# Sulfur-vacancy fraction of a dichalcogenide in a hydrogen and hydrogen-sulfide mixture

## Statement

Let each sulfur site of a dichalcogenide surface be either occupied by sulfur or vacant, and let the two states be interconverted by

$$\mathrm{S(site)} + \mathrm{H_2} \rightleftharpoons \mathrm{V(site)} + \mathrm{H_2S}.$$

In equilibrium with an ideal gas mixture at temperature $T$, the mean fraction of vacant sites is

$$\boxed{x=\frac{K r}{1+K r}},\qquad r=\frac{p_{\mathrm{H_2}}}{p_{\mathrm{H_2S}}},\qquad K=\exp\left(-\frac{\Delta G^\circ}{k_B T}\right).$$

At fixed $T$ and fixed gas ratio $r$, the fraction does not depend on the total pressure.

## Premises and conventions

1. **Two states per site.** The surface has $N$ sulfur sites. Their number is conserved, and a vacancy holds no adsorbed hydrogen or other species.
2. **Independent sites.** A site has free energy $f_S$ when occupied and $f_V$ when vacant, whatever the state of its neighbours. Both include the vibrational and electronic contributions at temperature $T$. The difference $f_V-f_S$ is taken as independent of gas pressure.
3. **Ideal gas.** Each gas species $i$ has the chemical potential per molecule
$$\mu_i=\mu_i^\circ(T)+k_BT\ln\frac{p_i}{p^\circ},$$
where $p^\circ$ is one standard pressure common to all species.
4. **Large reservoir.** The gas contains so many molecules that exchange with the $N$ sites leaves $p_{\mathrm{H_2}}$ and $p_{\mathrm{H_2S}}$ unchanged. These are the partial pressures at the surface.
5. **Equilibrium.** The reaction runs in both directions until the site populations are those of thermal equilibrium.

The standard free energy of reaction, counted per site, is

$$\Delta G^\circ=f_V-f_S+\mu^\circ_{\mathrm{H_2S}}-\mu^\circ_{\mathrm{H_2}}.$$

It excludes the configurational entropy of distributing vacancies over sites, which the proof counts separately. Both $K$ and $r$ are dimensionless.

## Proof

### Step 1: free-energy cost of one vacancy

Start from the fully occupied surface and create $n$ vacancies at specified sites. By premise 2 the solid changes its free energy by $n(f_V-f_S)$. The reaction removes $n$ molecules of H₂ from the gas and adds $n$ molecules of H₂S. By premise 4 the chemical potentials stay constant during this exchange, so the gas changes its Gibbs energy by $n(\mu_{\mathrm{H_2S}}-\mu_{\mathrm{H_2}})$. The total change is $ng$, with

$$g=f_V-f_S+\mu_{\mathrm{H_2S}}-\mu_{\mathrm{H_2}}.$$

Inserting the ideal-gas chemical potentials gives

$$g=\Delta G^\circ+k_BT\ln\frac{p_{\mathrm{H_2S}}}{p^\circ}-k_BT\ln\frac{p_{\mathrm{H_2}}}{p^\circ}
=\Delta G^\circ-k_BT\ln r.$$

The standard pressure cancels because one gas molecule is consumed for each one produced.

### Step 2: weight of a configuration

At fixed temperature and pressure, a configuration of the surface has a probability proportional to $\exp(-G/k_BT)$, where $G$ is the Gibbs energy of solid and gas with that configuration held fixed. Relative to the fully occupied surface, a configuration with $n$ vacancies therefore has the weight

$$e^{-ng/k_BT}=z^n,\qquad z=e^{-g/k_BT}=e^{-\Delta G^\circ/k_BT}\,r=Kr.$$

### Step 3: sum over configurations

There are $\binom{N}{n}$ ways to choose the $n$ vacant sites. The binomial theorem gives the sum of all weights:

$$Z=\sum_{n=0}^{N}\binom{N}{n}z^n=(1+z)^N.$$

### Step 4: mean vacancy number

Differentiating $z^n$ with respect to $z$ and multiplying by $z$ brings down a factor $n$. Hence

$$\langle n\rangle=\frac{1}{Z}\sum_{n=0}^{N}n\binom{N}{n}z^n
=z\frac{d\ln Z}{dz}=\frac{Nz}{1+z}.$$

Division by $N$ and substitution of $z=Kr$ yield

$$x=\frac{\langle n\rangle}{N}=\frac{Kr}{1+Kr}.$$

This proves the stated formula for every site number $N\geq1$ under the premises.

### Step 5: total pressure

Let $y_i$ be the mole fraction of species $i$ and $P$ the total pressure. Then $p_i=y_iP$, and

$$r=\frac{y_{\mathrm{H_2}}P}{y_{\mathrm{H_2S}}P}=\frac{y_{\mathrm{H_2}}}{y_{\mathrm{H_2S}}}.$$

The total pressure cancels from $r$. By premise 2 it does not enter $K$ either, so it does not enter $x$. This completes the proof. $\blacksquare$

The same argument covers dilution with argon as an inert process gas: if the dilution leaves the ratio of H₂ to H₂S unchanged, it leaves $x$ unchanged. Raising the pressure by adding H₂ alone increases $r$ and therefore increases $x$.

## Check by free-energy minimisation

For large $N$, Stirling's formula turns the configurational entropy $k_B\ln\binom{N}{n}$ into an entropy per site. With a trial vacancy fraction $\theta$, the free energy per site relative to the fully occupied surface is

$$\phi(\theta)=\theta g+k_BT\left[\theta\ln\theta+(1-\theta)\ln(1-\theta)\right].$$

Its first derivative is

$$\phi'(\theta)=g+k_BT\ln\frac{\theta}{1-\theta}.$$

Setting this to zero and using $g=-k_BT\ln(Kr)$ gives the law of mass action for the sites:

$$\frac{\theta}{1-\theta}=Kr.$$

Solving for $\theta$ returns $\theta=Kr/(1+Kr)$. The second derivative, $\phi''(\theta)=k_BT/[\theta(1-\theta)]$, is positive for $0<\theta<1$, so the stationary point is a minimum.

## Consequences

### Binary feed

If the gas consists of H₂ and H₂S, with H₂S mole fraction $y$, then $r=(1-y)/y$ and

$$x=\frac{K(1-y)}{y+K(1-y)}.$$

### Ratio needed for a chosen vacancy fraction

Solving the mass-action law for $r$ gives

$$r=\frac{1}{K}\,\frac{x}{1-x}.$$

Half of the sites are vacant at $r=1/K$.

### Sensitivity to the gas ratio

At fixed temperature,

$$\frac{\partial x}{\partial\ln r}=\frac{Kr}{(1+Kr)^2}=x(1-x).$$

The derivative is positive for finite positive $Kr$: a larger H₂ share creates vacancies, and a larger H₂S share fills them.

### Linear form

Replacing the denominator $1+Kr$ by 1 gives $x_{\mathrm{lin}}=Kr$. Its relative excess over the full result is

$$\frac{x_{\mathrm{lin}}-x}{x}=(1+Kr)-1=Kr.$$

Thus the linear estimate itself equals its relative error.

How far does the linear form follow the full vacancy fraction as $Kr$ grows? The figure plots $x$ and $x_{\mathrm{lin}}$ against $Kr$, the only variable on which either depends. The curves merge at small $Kr$ and separate as $Kr$ approaches 1, beyond which the linear form exceeds the limit of all sites vacant while the full result levels off below it.

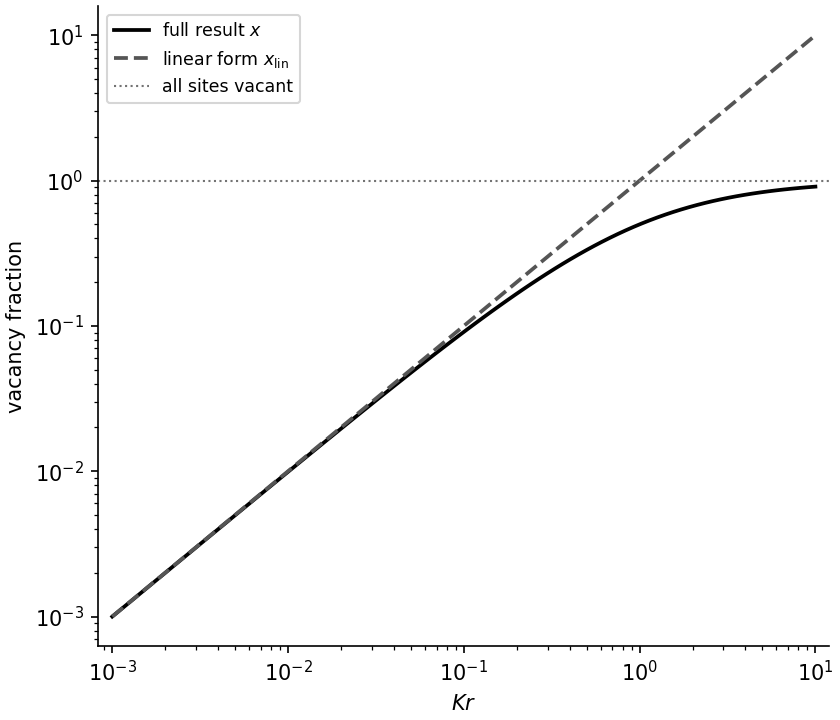

### Sensitivity to temperature

Let $\Delta H^\circ$ be the standard enthalpy of reaction per site. The Gibbs–Helmholtz relation gives $d\ln K/dT=\Delta H^\circ/(k_BT^2)$. At fixed $r$, the chain rule then gives

$$\left(\frac{\partial x}{\partial T}\right)_r=x(1-x)\frac{\Delta H^\circ}{k_BT^2}.$$

For an endothermic reaction, heating at a fixed gas ratio raises the vacancy fraction.

### Role of the mole balance

The pressure cancellation belongs to the reaction with H₂ and H₂S. Consider instead a sulfur-vapour reservoir with

$$\mathrm{S(site)}\rightleftharpoons\mathrm{V(site)}+\tfrac12\mathrm{S_2}.$$

The cost of one vacancy is now $f_V-f_S+\tfrac12\mu_{\mathrm{S_2}}$. Steps 2 to 4 apply with this cost and give

$$\frac{x}{1-x}=K_2\left(\frac{p_{\mathrm{S_2}}}{p^\circ}\right)^{-1/2},\qquad
K_2=\exp\left(-\frac{f_V-f_S+\frac12\mu^\circ_{\mathrm{S_2}}}{k_BT}\right).$$

Multiplying the total pressure by $\lambda$ at fixed composition multiplies this ratio of vacant to occupied sites by $\lambda^{-1/2}$. Here half a gas molecule is produced and none is consumed, so the pressure remains.

## Numerical illustration: MoS₂ basal plane

Take the outer sulfur plane of MoS₂ at 900 K in H₂ containing 1 percent H₂S by mole. The model uses an assumed standard free energy of reaction $\Delta G^\circ$ = 2.0 eV per site at this temperature. The vacancy fractions and densities below are therefore results of the model.

**Gas ratio and equilibrium constant.** The binary-feed relation gives $r$ = 99. The assumed free energy gives $K$ = 6.32 × 10⁻¹².

**Vacancy fraction.** Their product is $Kr$ = 6.25 × 10⁻¹⁰, and hence

$x=Kr/(1+Kr)$ = 6.25 × 10⁻¹⁰.

**Areal density.** The outer sulfur plane has one site per hexagonal surface cell of area $\sqrt3a^2/2$. The site density is therefore $N_S=2/(\sqrt3a^2)$. With the compiled value $a$ = 3.16 Å at 300 K (arXiv:1605.07067), $N_S$ = 1.16 × 10¹⁵ cm⁻². Referred to the area of this 300 K cell, the vacancy density is $xN_S$ = 7.23 × 10⁵ cm⁻².

**Change of composition.** At the same temperature and with the same assumed $\Delta G^\circ$, three feeds give:

| H₂S in H₂ (mole percent) | $r$ | $x$ | Vacancy density (cm⁻²) |
|---:|---:|---:|---:|
| 0.1 | 999 | 6.31 × 10⁻⁹ | 7.30 × 10⁶ |
| 1 | 99 | 6.25 × 10⁻¹⁰ | 7.23 × 10⁵ |
| 10 | 9 | 5.69 × 10⁻¹¹ | 6.57 × 10⁴ |

**Change of pressure.** For the feed with 1 percent H₂S, a total pressure of 1 torr gives an H₂S partial pressure of 0.0100 torr. At 760 torr total pressure it is 7.60 torr. The H₂ partial pressure rises by the same factor, so both pressures give $x$ = 6.25 × 10⁻¹⁰.